# From rotor levels to a tunnelling band

**1. Left edge.** Oxygen in germanium, modelled as a rigid rotor on a ring around the bond axis, has levels $Bl^2$, where $B$ is the rotational constant and $l$ the angular momentum. Every level except $l=0$ is a pair.

**2. The fork on the left axis.** The potential $V_6\cos6\phi$, with $\phi$ the angle around the ring, changes $l$ by six. Only one pair is joined directly, and only its curves leave the axis with a slope. The others start flat.

**3. The upper dotted line.** This is the peak height. The sine state gathers in the valleys, the cosine state on the peaks, so blue meets the line well before red. Between those two crossings, one partner has energy to clear the peaks and the other must tunnel.

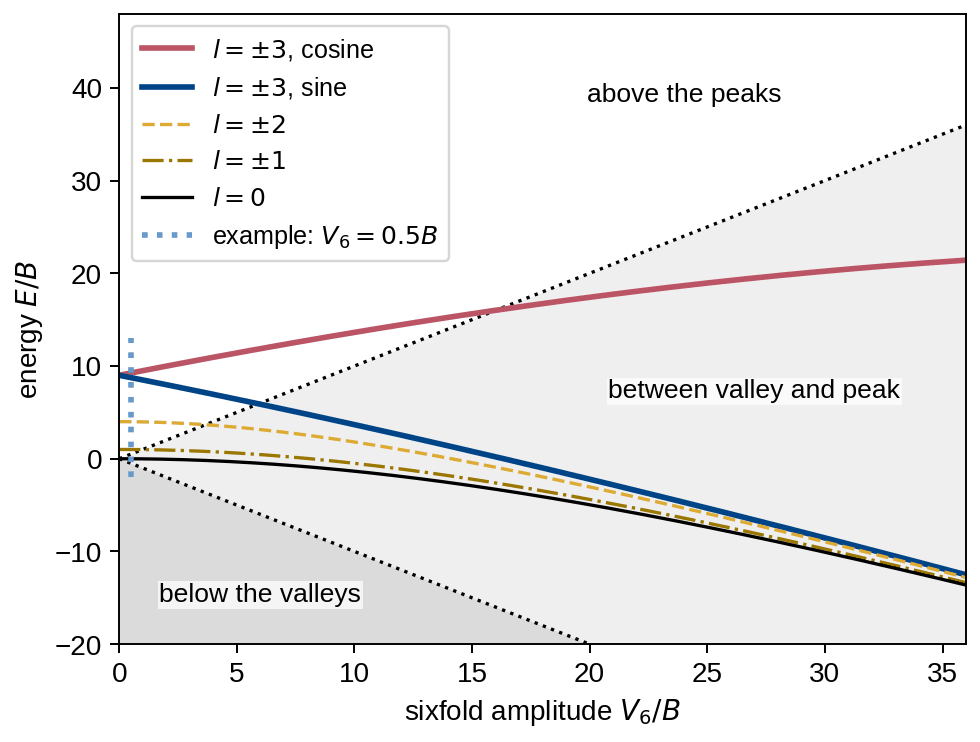

**4. Lower right corner.** Four curves close up. Counting both members of the $\pm1$ and $\pm2$ pairs, they hold six states, one for each valley: a tunnelling band. With nearest-neighbour hopping $t$, its width is $4t$. The bundle is about $1B$ wide at the edge, so $t\approx B/4$.

**5. Red to blue, right edge.** This distance is the gap above the band. Measure it and compare it with $V_6$, the first-order splitting: it falls short by only about 6%, although the lower states are already bunched. Coupling to $l=\pm9$, far above, pushes both partners down from their first-order energies: red, which lies nearer, by $5.6B$ and blue by $3.5B$. The mean of these shifts sinks the midpoint of red and blue from $9B$ to about half that. Only their difference, $2.1B$, comes off the gap.

**6. The light-blue dotted line.** This marks a plausible strength for germanium, chosen rather than measured. Only $l=0$ lies below the peaks here, so the rotation is nearly free. Yet the small red–blue opening is already the gap of note 5: it separates the sixth state of the future band from the first state above it.